# The edge of a trapped condensate and its kinetic energy

The Thomas–Fermi approximation drops the kinetic energy of a trapped Bose condensate. Evaluating that energy afterwards on the Thomas–Fermi profile gives a divergent integral. We will resolve the edge of the cloud on its own length scale, remove the divergence, and find the kinetic energy together with the constant inside its logarithm.

## 1. Premises and conventions

**Premise I: mean field.** There are $N$ identical bosons of mass $m$ at zero temperature, with scattering length $a_s>0$. The gas is dilute, $na_s^3\ll1$, where $n$ is the density. It is described by a real wave function $\psi$, with $n=\psi^2$ and $\int\psi^2\,d^3r=N$, that minimises the Gross–Pitaevskii energy

$$E=\int d^3r\left[\frac{\hbar^2}{2m}|\nabla\psi|^2+V\psi^2+\frac g2\psi^4\right],\qquad g=\frac{4\pi\hbar^2a_s}{m}.\tag{1}$$

The three terms are called $E_{\rm kin}$, $E_{\rm trap}$ and $E_{\rm int}$. When we split $E_{\rm kin}$ between regions, we use the gradient form written here in each region.

**Premise II: isotropic trap.** The potential is $V=\tfrac12m\omega^2r^2$, and the oscillator length is $a_{\rm ho}=\sqrt{\hbar/m\omega}$. The ground state is positive and spherically symmetric.

**Premise III: strong repulsion.** We take $Na_s/a_{\rm ho}\gg1$ and work to leading order in a matched asymptotic expansion. The interior and the edge are each described by a limiting equation on their own length scale, and the two descriptions must agree where they overlap. The symbol $o(1)$ denotes a remainder that vanishes in the limit taken.

Varying (1) with a Lagrange multiplier $\mu$ for the atom number gives the Gross–Pitaevskii equation,

$$-\frac{\hbar^2}{2m}\left(\frac{d^2\psi}{dr^2}+\frac2r\frac{d\psi}{dr}\right)+V\psi+g\psi^3=\mu\psi.\tag{2}$$

The multiplier is the chemical potential. We define the radius $R$ by $\mu=\tfrac12m\omega^2R^2$.

## 2. The interior

> **Predict.** Measure lengths in units of $R$ and the density in units of $\mu/g$. How many parameters remain in (2), and which term carries them?

Put $x=r/R$ and $\psi=\sqrt{\mu/g}\,f(x)$. Dividing (2) by $\mu\sqrt{\mu/g}$ gives

$$-\kappa\nabla_x^2f+(x^2-1+f^2)f=0,\qquad \kappa=\frac{\hbar^2}{2mR^2\mu}=\left(\frac{a_{\rm ho}}{R}\right)^4.\tag{3}$$

One parameter remains, and it multiplies the derivatives. Setting $\kappa=0$ gives the Thomas–Fermi profile: $f_0=\sqrt{1-x^2}$ for $x<1$ and $f_0=0$ beyond. Its normalisation is

$$N=\frac{4\pi R^3\mu}{g}\int_0^1x^2(1-x^2)\,dx=\frac{8\pi}{15}\frac{\mu R^3}{g}.\tag{4}$$

Call the solution of (4) $R_0$, and the corresponding chemical potential $\mu_0$. Inserting $\mu=\tfrac12m\omega^2R^2$ gives $R_0^5=15gN/(4\pi m\omega^2)$, or

$$R_0=a_{\rm ho}\left(\frac{15Na_s}{a_{\rm ho}}\right)^{1/5},\qquad \mu_0=\frac{\hbar\omega}{2}\left(\frac{R_0}{a_{\rm ho}}\right)^2.\tag{5}$$

Premise III therefore makes $\kappa$ small. The trap and interaction terms of (1) give the Thomas–Fermi energy,

$$\frac{E_0}{N}=\mu_0\,\frac{15}{2}\int_0^1x^2\left(x^2f_0^2+\tfrac12f_0^4\right)dx=\frac57\mu_0.$$

In the same variables the kinetic energy is

$$E_{\rm kin}=\frac{2\pi\hbar^2R\mu}{mg}\,K,\qquad K=\int_0^\infty x^2\left(\frac{df}{dx}\right)^2dx.\tag{6}$$

> **Predict.** Insert $f_0$ into $K$. Does the integral converge at $x=1$? If it does not, is the divergence a power or a logarithm?

The slope is $df_0/dx=-x/\sqrt{1-x^2}$, so the integrand is $x^4/(1-x^2)$. It has a simple pole at the edge, and the divergence is logarithmic. Stop the integral at $x=1-\eta$ and use $x^4/(1-x^2)=1/(1-x^2)-1-x^2$:

$$K_{\rm in}=\frac12\ln\frac{2-\eta}{\eta}-(1-\eta)-\frac{(1-\eta)^3}{3}=\frac12\ln\frac2\eta-\frac43+O(\eta).\tag{7}$$

To obtain a finite $K$ we need the solution of (2) near the edge.

## 3. The width of the edge region

> **Predict.** The dropped term in (3) is proportional to $\kappa$. At what distance $\eta$ from the edge does it compete with the terms that were kept: $\kappa$, $\kappa^{1/2}$ or $\kappa^{1/3}$?

Rearrange (3) as $f^2=1-x^2+\kappa\,\nabla_x^2f/f$ and evaluate the last term on $f_0$. Since $d^2f_0/dx^2=-1/f_0^3$ and $(2/x)\,df_0/dx=-2/f_0$, the Laplacian is $\nabla_x^2f_0=-(3-2x^2)/f_0^3$. To first order in $\kappa$,

$$f^2=(1-x^2)\left[1-\kappa\,\frac{3-2x^2}{(1-x^2)^3}\right].\tag{8}$$

At $x=1-\eta$ with small $\eta$ we have $1-x^2\simeq2\eta$, and the relative correction is $-\kappa/(8\eta^3)$. It reaches order one at $\eta\sim\kappa^{1/3}$. The derivatives must therefore be kept in a boundary layer whose thickness is of order $R\kappa^{1/3}=(a_{\rm ho}^4/R)^{1/3}$.

## 4. The boundary-layer equation

Expand the potential about $r=R$:

$$V-\mu=F(r-R)+\tfrac12m\omega^2(r-R)^2,\qquad F=m\omega^2R=\frac{2\mu}{R}.$$

Here $F$ is the magnitude of the trapping force at the edge. Introduce a length $\delta$ and an amplitude $\psi_*$ through

$$r=R+\delta\,s,\qquad \psi=\psi_*\,\phi(s).$$

The coordinate $s$ is negative inside the cloud and positive outside. From here on a prime means $d/ds$.

> **Predict.** Choose $\delta$ and $\psi_*$ so that the second derivative, the linear potential and the interaction enter (2) with equal coefficients.

After division by $\psi_*$, the three coefficients are $\hbar^2/(2m\delta^2)$, $F\delta$ and $g\psi_*^2$. Equating them gives

$$\delta=\left(\frac{\hbar^2}{2mF}\right)^{1/3}=\left(\frac{a_{\rm ho}^4}{2R}\right)^{1/3},\qquad \psi_*^2=\frac{F\delta}{g}.\tag{9}$$

This $\delta$ has the order found in Section 3. Define the relative thickness $\varepsilon=\delta/R$. Then

$$\kappa=2\varepsilon^3,\qquad x=1+\varepsilon s,\qquad f^2=2\varepsilon\,\phi^2,$$

where the last relation uses $F\delta=2\mu\varepsilon$. Dividing (2) by $F\delta\,\psi_*$, with every term retained, gives

$$\phi''+\frac{2\varepsilon}{1+\varepsilon s}\,\phi'=\left(s+\frac{\varepsilon s^2}{2}+\phi^2\right)\phi.\tag{10}$$

The term in $\phi'$ comes from the curvature of the surface, and the term in $s^2$ from the curvature of the potential. Both vanish when $\varepsilon\to0$ at fixed $s$. What remains is the boundary-layer equation,

$$\boxed{\phi''=(s+\phi^2)\,\phi.}\tag{11}$$

It contains no parameter. The mass, the trap frequency, the scattering length and the atom number enter the edge profile through the scales $\delta$ and $\psi_*$ and the position $R$.

## 5. The solution that matches the interior

> **Predict.** Equation (11) is of second order and needs two conditions. What must $\phi$ do as $s\to+\infty$ and as $s\to-\infty$?

Outside the cloud $\phi$ must tend to zero for $\psi$ to be normalisable. Inside, the interior solution near the edge is $f_0^2\simeq2(1-x)=-2\varepsilon s$. Comparison with $f^2=2\varepsilon\phi^2$ requires $\phi\simeq\sqrt{-s}$.

The substitution $\phi=\sqrt2\,q$ turns (11) into the Painlevé II equation $q''=sq+2q^3$. The **Hastings–McLeod theorem** states that this equation has a unique real solution with $q\to0$ as $s\to+\infty$ and $q\simeq\sqrt{-s/2}$ as $s\to-\infty$. That solution is positive and approaches the Airy function $\mathrm{Ai}(s)$ on the right. Our two conditions thus fix $\phi$, and its outer tail is

$$\phi\simeq\sqrt{2}\operatorname{Ai}(s)\simeq\frac{e^{-2s^{3/2}/3}}{\sqrt{2\pi}\,s^{1/4}},\qquad s\to+\infty.$$

On the inner side put $t=-s$ and $\phi=\sqrt t\,(1+w)$, with $w$ a small correction in inverse powers of $t$. To leading order the left side of (11) is $-\tfrac14t^{-3/2}$ and the right side is $2t^{3/2}w$. Hence $w=-1/(8t^3)$. Each repetition of this step brings another factor $t^{-3}$, so

$$\phi=\sqrt t\left[1-\frac{1}{8t^3}+O(t^{-6})\right],\qquad t\to\infty.\tag{12}$$

> **Predict.** Does the correction in (12) agree with the interior correction (8)?

It does. By (12) the relative correction to the density is $-1/(4t^3)$. By (8) it is $-\kappa/(8\eta^3)$, which takes the same value when $\eta=\varepsilon t$ and $\kappa=2\varepsilon^3$. The two descriptions overlap in the range $1\ll t\ll1/\varepsilon$.

## 6. The kinetic integral of the layer

Differentiating (12) gives $\phi'^2=1/(4t)+O(t^{-4})$. The integral of $\phi'^2$ from $s=-L$ outwards therefore grows like $\tfrac14\ln L$, and the rest converges. This defines a pure number $\beta$:

$$\int_{-L}^\infty\phi'^2\,ds=\frac14\ln L+\beta+o(1),\qquad L\to\infty.\tag{13}$$

To find $\beta$ we reduce this integral to one whose expansion is known.

> **Predict.** If the coefficient $s$ in (11) were a constant, multiplying by $\phi'$ would give a conserved quantity. Write that quantity down. What is its derivative when $s$ varies?

The quantity is

$$H=\phi'^2-s\phi^2-\tfrac12\phi^4,$$

and its derivative is $H'=2\phi'(\phi''-s\phi-\phi^3)-\phi^2$. The bracket vanishes by (11), leaving $H'=-\phi^2$. The Airy tail makes $H$ vanish at $+\infty$, so

$$H(s)=\int_s^\infty\phi^2(s')\,ds'.\tag{14}$$

Two more derivatives follow from (11) and from $H'=-\phi^2$:

$$(\phi\phi')'=\phi'^2+s\phi^2+\phi^4,\qquad (sH)'=H-s\phi^2.$$

> **Predict.** Combine these two derivatives with $H$ itself so that $s\phi^2$ and $\phi^4$ both cancel.

Their difference is $\phi'^2+2s\phi^2+\phi^4-H$. By the definition of $H$, we have $2s\phi^2+\phi^4=2(\phi'^2-H)$, so the difference equals $3(\phi'^2-H)$. Thus

$$\phi'^2=\tfrac13(\phi\phi')'-\tfrac13(sH)'+H.$$

Integrate from $-L$ to $\infty$. The boundary terms at $+\infty$ vanish, and

$$\int_{-L}^\infty\phi'^2\,ds=-\frac13\,\phi\phi'\Big|_{s=-L}-\frac{L\,H(-L)}{3}+\int_{-L}^\infty H\,ds.\tag{15}$$

The first two terms follow from (12). At $s=-L$ we have $\phi^2=L-1/(4L^2)+O(L^{-5})$, so $\phi\phi'=-\tfrac12+O(L^{-3})$. Completing the square in $H$ gives

$$H(-L)=\phi'^2+\frac{L^2}{2}-\frac12(\phi^2-L)^2=\frac{L^2}{2}+\frac{1}{4L}+O(L^{-4}).$$

For the last term of (15), insert (14) and exchange the order of integration:

$$\int_{-L}^\infty H\,ds=\int_{-L}^\infty(s+L)\,\phi^2\,ds=2\int_{-L}^\infty(s+L)\,q^2\,ds.$$

We now use a second theorem, the **Tracy–Widom tail formula**, with the constant proved by Deift, Its and Krasovsky. For the Hastings–McLeod solution $q$ and $L\to\infty$, it states that

$$\int_{-L}^\infty(s+L)\,q^2\,ds=\frac{L^3}{12}+\frac18\ln L-\chi+o(1),\qquad \chi=\frac{\ln2}{24}+\zeta'(-1).\tag{16}$$

Here $\zeta'(-1)$ is the derivative of the Riemann zeta function at $-1$, equal to −0.16542. Twice the $L$-derivative of the growing terms in (16) is $L^2/2+1/(4L)$, in agreement with our expansion of $H(-L)$. The new information in the theorem is the constant $\chi$.

> **Predict.** Insert the three pieces into (15). What happens to the terms in $L^3$, and which constant remains?

The sum is

$$\frac16-\left(\frac{L^3}{6}+\frac1{12}\right)+\left(\frac{L^3}{6}+\frac14\ln L-2\chi\right)+o(1).$$

The cubic terms cancel, and the logarithm has the coefficient required by (13). The constant is

$$\beta=\frac1{12}-2\chi=\frac{1-\ln2}{12}-2\zeta'(-1),\tag{17}$$

which equals 0.3564.

## 7. Joining the two regions

Cut the integral $K$ at $r=R-L\delta$, that is, at $\eta=L\varepsilon$. Take $\varepsilon\to0$ first and $L\to\infty$ afterwards, so that the cut lies in the overlap range. The inner part is (7). In the outer part, $f=\sqrt{2\varepsilon}\,\phi$ and $dx=\varepsilon\,ds$ give

$$K_{\rm layer}=2\int_{-L}^\infty(1+\varepsilon s)^2\phi'^2\,ds=\frac12\ln L+2\beta+o(1).$$

> **Predict.** The position of the cut is our choice. What must happen to $L$ when the two parts are added, and which length takes the place of the cutoff?

The dependence on $L$ must cancel, and it does:

$$K=\frac12\ln\frac{2}{L\varepsilon}-\frac43+\frac12\ln L+2\beta+o(1)=\frac12\ln\frac{2R}{\delta}-\frac43+2\beta+o(1).$$

The logarithm is cut off by the layer thickness. By (9), $2R/\delta=(2R/a_{\rm ho})^{4/3}$, so

$$K=\frac23\left[\ln\frac{2R}{a_{\rm ho}}-2+3\beta+o(1)\right].$$

To obtain the energy per atom we must check that the layer leaves the normalisation (4) unchanged at leading order. By (14), the number of atoms beyond the cut is $4\pi R^2\delta\,\psi_*^2H(-L)$. Dividing by the right side of (4) gives the fraction $15\varepsilon^2H(-L)$, which vanishes as $\varepsilon\to0$. Inside the cut, (8) tends to the Thomas–Fermi profile. Thus (4) holds at leading order, and $R/R_0\to1$.

Dividing (6) by (4) gives $E_{\rm kin}/N=15\hbar^2K/(4mR^2)$. Inserting $K$ gives the result:

$$\boxed{\frac{E_{\rm kin}}{N}=\frac{5\hbar^2}{2mR^2}\left[\ln\frac{R}{C\,a_{\rm ho}}+o(1)\right]}\tag{18}$$

with

$$C=\tfrac12e^{2-3\beta}=2^{-3/4}\exp\left[\tfrac74+6\zeta'(-1)\right].\tag{19}$$

Numerically, $C$ = 1.268. Equation (18) holds under Premises I to III: a dilute mean-field condensate at zero temperature, in an isotropic harmonic trap, with $Na_s/a_{\rm ho}\gg1$.

At this order we may replace $R$ by $R_0$. With the abbreviation $\Lambda=\ln[R_0/(Ca_{\rm ho})]$, the ratio of the kinetic energy to the Thomas–Fermi energy is

$$\frac{E_{\rm kin}}{E_0}=7\left(\frac{a_{\rm ho}}{R_0}\right)^4\Lambda.\tag{20}$$

It tends to zero as $R_0/a_{\rm ho}\to\infty$, as the Thomas–Fermi approximation requires.

## 8. Total energy and chemical potential

> **Predict.** Is the total energy $E_0+E_{\rm kin}$ at this order? Recall that the Thomas–Fermi profile minimises $E_{\rm trap}+E_{\rm int}$ at fixed $N$.

Rounding the edge moves the profile away from that minimum, so $E_{\rm trap}+E_{\rm int}$ rises. To find by how much, multiply the kinetic term of (1) by a factor $\lambda$ between 0 and 1, keeping $N$, $g$ and $V$ fixed. Call the minimum energy $E(\lambda)$, so that $E(0)=E_0$ and $E(1)=E$.

The energy is stationary with respect to changes of $\psi$ at fixed $N$. Therefore $dE/d\lambda$ equals the kinetic term of (1), without the factor $\lambda$, evaluated on the minimiser for that $\lambda$. This is the Hellmann–Feynman theorem.

The factor $\lambda$ replaces $\hbar^2$ by $\lambda\hbar^2$ in the kinetic term and so replaces $a_{\rm ho}$ by $\lambda^{1/4}a_{\rm ho}$ in the profile. It leaves $R_0^5=15gN/(4\pi m\omega^2)$ unchanged. Lowering $\lambda$ makes the layer thinner, so (18) applies over the whole interval:

$$\frac{dE}{d\lambda}=\frac{5N\hbar^2}{2mR_0^2}\left[\Lambda-\frac14\ln\lambda+o(1)\right].$$

Since $\int_0^1\ln\lambda\,d\lambda=-1$, integration gives

$$\frac EN=\frac57\mu_0+\frac{5\hbar^2}{2mR_0^2}\left[\Lambda+\frac14+o(1)\right].\tag{21}$$

The term $\tfrac14$ is the rise of the trap and interaction energies.

> **Predict.** How can $\mu$ be found from $E$ and $E_{\rm kin}$ without solving another differential equation?

Two identities suffice. First, the rescaled function $b^{3/2}\psi(b\,r)$ has the same norm as $\psi$ and the energy $b^2E_{\rm kin}+b^{-2}E_{\rm trap}+b^3E_{\rm int}$. Stationarity at $b=1$ gives the virial theorem,

$$2E_{\rm kin}-2E_{\rm trap}+3E_{\rm int}=0.$$

Second, multiplying (2) by $\psi$ and integrating over space gives

$$N\mu=E_{\rm kin}+E_{\rm trap}+2E_{\rm int}.$$

Eliminating $E_{\rm trap}$ leaves $E=2E_{\rm kin}+\tfrac52E_{\rm int}$ and $N\mu=2E_{\rm kin}+\tfrac72E_{\rm int}$. Hence $N\mu=\tfrac75E-\tfrac45E_{\rm kin}$, and (18) and (21) give

$$\mu=\mu_0+\frac{3\hbar^2}{2mR_0^2}\left[\Lambda+\frac7{12}+o(1)\right].\tag{22}$$

Because $\mu/\mu_0=R^2/R_0^2$, the relative difference between $R$ and $R_0$ is of order $(a_{\rm ho}/R_0)^4\Lambda$. Exchanging them in (18) changes the bracket by an amount that vanishes in the limit, which confirms the replacement made in Section 7.

## 9. Illustration: a small calcium-40 condensate

Take a model of a $^{40}$Ca condensate with atomic mass 40 amu. Assume a large scattering length, $a_s$ = 20 nm, a small atom number, $N$ = 3000, and a trap frequency $\omega/2\pi$ = 200 Hz. These three values are assumed parameters, so the results belong to the model. We evaluate the formulas with $R=R_0$ and without their $o(1)$ remainders.

The oscillator length is 1.12 μm, and the parameter of Premise III is $Na_s/a_{\rm ho}$ = 53.4. Equation (5) gives $R_0/a_{\rm ho}$ = 3.81, or $R_0$ = 4.28 μm. The central Thomas–Fermi density is $n_0=\mu_0/g$ = 2.28 × 10¹³ cm⁻³, so the parameter of Premise I is $n_0a_s^3$ = 1.8 × 10⁻⁴.

By (9) the layer thickness is $\delta$ = 0.571 μm, which gives $\varepsilon$ = 0.133. The logarithm is $\Lambda$ = 1.10.

> **Predict.** Use (20) to estimate the kinetic energy as a percentage of the Thomas–Fermi energy. Would adding atoms raise or lower the kinetic energy per atom?

| Quantity | Equation | In units of $\hbar\omega$ | Divided by $k_B$, in nK |
|---|---|---|---|
| Thomas–Fermi chemical potential $\mu_0$ | (5) | 7.25 | 69.6 |
| Thomas–Fermi energy $E_0/N$ | $\tfrac57\mu_0$ | 5.18 | 49.7 |
| Kinetic energy $E_{\rm kin}/N$ | (18) | 0.190 | 1.82 |
| Energy shift $(E-E_0)/N$ | (21) | 0.233 | 2.23 |
| Shift $\mu-\mu_0$ | (22) | 0.174 | 1.67 |

The derivative of $\Lambda/R_0^2$ with respect to $R_0$ is $(1-2\Lambda)/R_0^3$. It is negative here because $\Lambda>\tfrac12$, so adding atoms, which increases $R_0$, lowers the kinetic energy per atom. At the assumed atom number the kinetic energy is 3.7 % of the Thomas–Fermi energy, and the total energy lies 4.5 % above the Thomas–Fermi value.

Setting $R=R_0$ in (18), as in (21) and (22), makes all three corrections depend on the atom number through $R_0\propto N^{1/5}$. The figure shows them against $N$ for the calcium model, without the $o(1)$ remainders and with $a_s$ = 20 nm and $\omega/2\pi$ = 200 Hz held fixed. All three fall as atoms are added, because $R_0^2$ grows faster than the logarithm $\Lambda$, and the energy shift stays above the kinetic energy by $5\hbar^2/(8mR_0^2)$, the rise of the trap and interaction energies per atom.

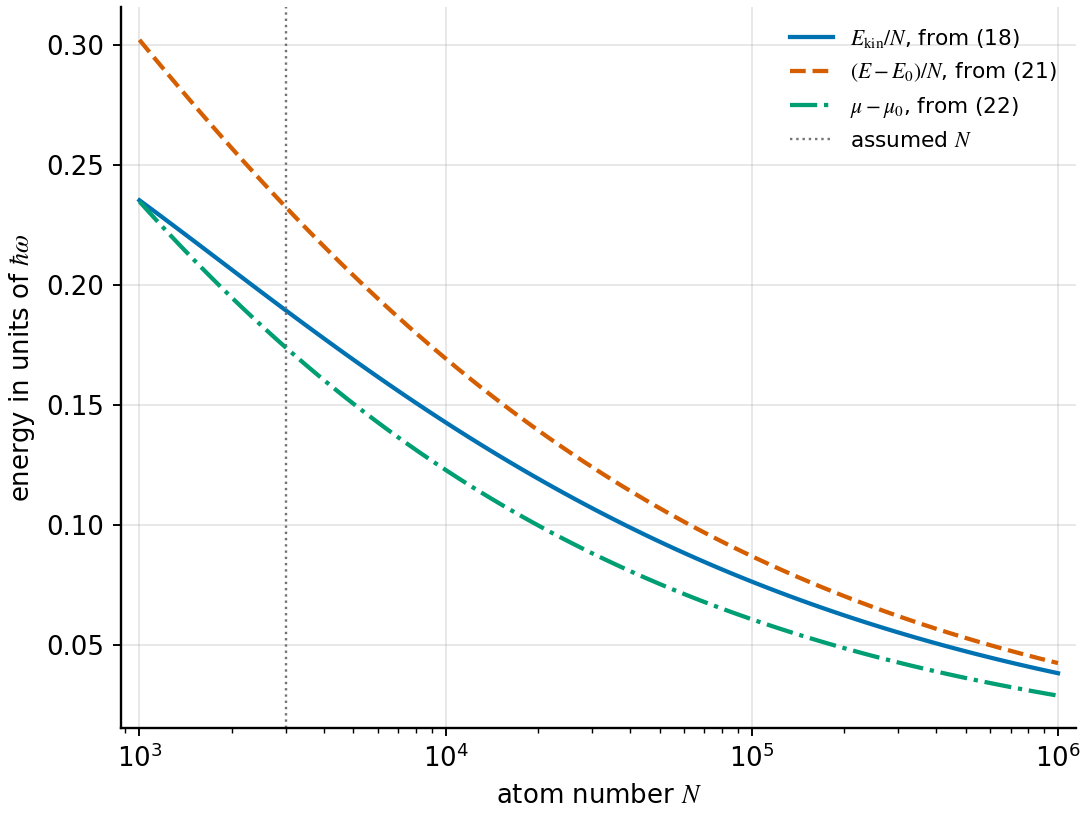

